# Tunnel and relaxation rates from the visibility peak

## Model and data

A Si/SiGe dot holds one electron in a field of 1 T. Call the upper Zeeman level "up" and the lower "down". From time zero, up tunnels to a reservoir at rate $a$, down tunnels at rate $b$, and up relaxes to down at rate $W$. Take constant rates with $a>b>0$ and $W\ge0$, and exclude excitation from down to up.

Detection is ideal: the first tunnel-out event is registered without delay, misses or false counts. An event within the read window $t$ is reported as up, no event as down.

Let $S_\uparrow(t)$ and $S_\downarrow(t)$ be the probabilities that an electron prepared in the indicated state has not yet left. The read fidelities are $1-S_\uparrow$ and $S_\downarrow$. The visibility is their sum minus one, $V=S_\downarrow-S_\uparrow$.

These readings are made for the exercise, with errors taken as independent standard deviations.

| Reading | Value |
|---|---|
| $S_\downarrow$ at $t_0$ = 20 ms | 0.670 ± 0.005 |
| Window of greatest visibility, $t_*$ | 2.3 ± 0.1 ms |
| Peak visibility, $V_*$ | 0.923 ± 0.002 |

Find $a$, $b$ and $W$ with their uncertainties.

## 1. Build the visibility

**Predict:** is the survival of an up electron a single exponential?

Write $k=a+W$. The populations before the first event obey

$$\dot p_\uparrow=-kp_\uparrow,\qquad \dot p_\downarrow=Wp_\uparrow-bp_\downarrow .$$

Starting from down gives $S_\downarrow=e^{-bt}$. Starting from up gives

$$p_\uparrow=e^{-kt},\qquad p_\downarrow=\frac{W}{k-b}\left(e^{-bt}-e^{-kt}\right).$$

Relaxation thus adds a slower exponential to $S_\uparrow=p_\uparrow+p_\downarrow$. Subtracting this sum from $S_\downarrow$ yields

$$V(t)=\frac{a-b}{a+W-b}\left[e^{-bt}-e^{-(a+W)t}\right].$$

## 2. Locate the peak

**Predict:** can the peak position separate $a$ from $W$?

The slope is proportional to $ke^{-kt}-be^{-bt}$, which changes sign once, from positive to negative. The maximum lies at

$$t_*=\frac{\ln[(a+W)/b]}{a+W-b}.$$

The position depends on $a$ and $W$ through their sum and cannot separate them. The height can: substituting $e^{-kt_*}=(b/k)e^{-bt_*}$ gives

$$V_*=\frac{a-b}{k}\,e^{-bt_*}.$$

## 3. Invert the readings

**Predict:** could two sets of rates fit the same readings?

The first reading fixes $b=-\ln S_\downarrow(t_0)/t_0$, which is 20.0 s⁻¹. With $u=bt_*$ and $x=k/b$, the peak condition becomes

$$u=\frac{\ln x}{x-1}=\int_0^1\frac{dq}{1+(x-1)q}.$$

The integral decreases strictly from 1 to 0 as $x$ grows from 1 to infinity, so each $u$ between 0 and 1 has one root. Here $u$ = 0.0461, and numerical solution gives $x$ = 101, hence $k$ = 2.03 ms⁻¹. The height then fixes

$$a=b+kV_*e^{u},\qquad W=k-a .$$

The solution is unique. It satisfies $W\ge0$ if $V_*\le(1-1/x)e^{-u}$. This bound is 0.946, so the readings are admissible. They give $a$ = 1.98 ms⁻¹ and $W$ = 48 s⁻¹.

Splitting $k$ into $a$ and $W$ rests on the peak height alone, as the plot of $V(t)$ shows for three relaxation rates, with $b$ = 20.0 s⁻¹ and $k=a+W$ = 2.03 ms⁻¹ held fixed. All three curves peak at $t_*$ = 2.3 ms, but the peak falls as relaxation takes a larger share of $k$. The inferred $W$ comes from the small gap between the bound 0.946, reached at $W=0$, and the measured height 0.923.

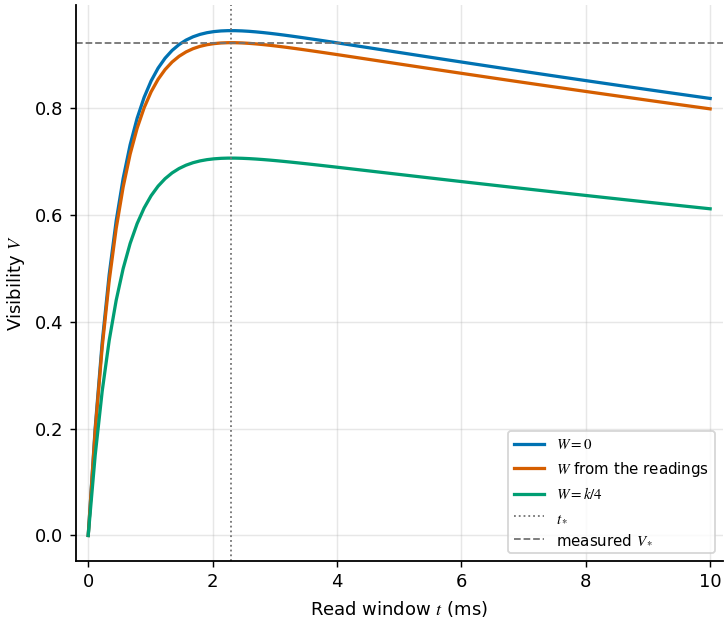

## 4. Carry the errors through

**Predict:** which reading contributes most to the uncertainty of $W$?

Work to first order and write $\delta y=dy/y$ for a fractional change. The first reading gives $\delta b=dS_\downarrow/(S_\downarrow\ln S_\downarrow)$. The fractional uncertainties of $b$, $t_*$ and $V_*$ are therefore 1.9%, 4.3% and 0.22%, and they are independent.

Differentiate $(k-b)t_*=\ln k-\ln b$ and set $v=kt_*$:

$$\delta k=-\frac{(1-u)\,\delta b+(v-u)\,\delta t_*}{v-1}.$$

Differentiating the expressions for $a$ and $W$ gives

$$a\,\delta a=b\,\delta b+(a-b)\left[\delta k+\delta V_*+u(\delta b+\delta t_*)\right],$$

$$W\,\delta W=k\,\delta k-a\,\delta a .$$

Eliminating $\delta k$ leaves these coefficients:

| Change | per $\delta b$ | per $\delta t_*$ | per $\delta V_*$ |
|---|---|---|---|
| $\delta a$ | −0.202 | −1.20 | 0.990 |
| $\delta W$ | −2.67 | −3.67 | −40.9 |

The largest coefficient, $-(a-b)/W$, belongs to the height, because $W$ is a small difference of $k$ and $a$. Now multiply each coefficient's magnitude by the corresponding fractional uncertainty. The contributions to $W$ are 5.0% from $b$, 16% from $t_*$ and 8.9% from $V_*$. The peak time contributes most.

Adding independent contributions in quadrature gives the model's rates:

- $a$ = 1.98 ± 0.10 ms⁻¹
- $b$ = 20.0 ± 0.4 s⁻¹
- $W$ = 48 ± 9 s⁻¹

The relaxation time $1/W$ is 21 ± 4 ms.

## 5. Infer the reservoir temperature

**Predict:** does the ratio $a/b$ depend on the barrier?

Assume a spin-independent bare tunnel rate $\Gamma$, a thermal reservoir at temperature $T$ with its Fermi level midway between the spin levels, and $g$ = 2. The splitting $E_Z=g\mu_BB$ is then 0.116 meV. Each tunnel-out rate is $\Gamma$ times the probability that the reservoir state is empty. With $z=E_Z/(2k_BT)$,

$$a=\frac{\Gamma}{1+e^{-z}},\qquad b=\frac{\Gamma}{1+e^{z}},\qquad \frac ab=e^{z}.$$

The barrier cancels. For fixed splitting and level alignment,

$$T=\frac{E_Z}{2k_B\ln(a/b)},\qquad \delta T=-\frac{\delta a-\delta b}{\ln(a/b)}.$$

Since $a$ and $b$ share a reading, substitute the table's row for $\delta a$ before adding in quadrature. The model's reservoir temperature is 146 ± 2 mK.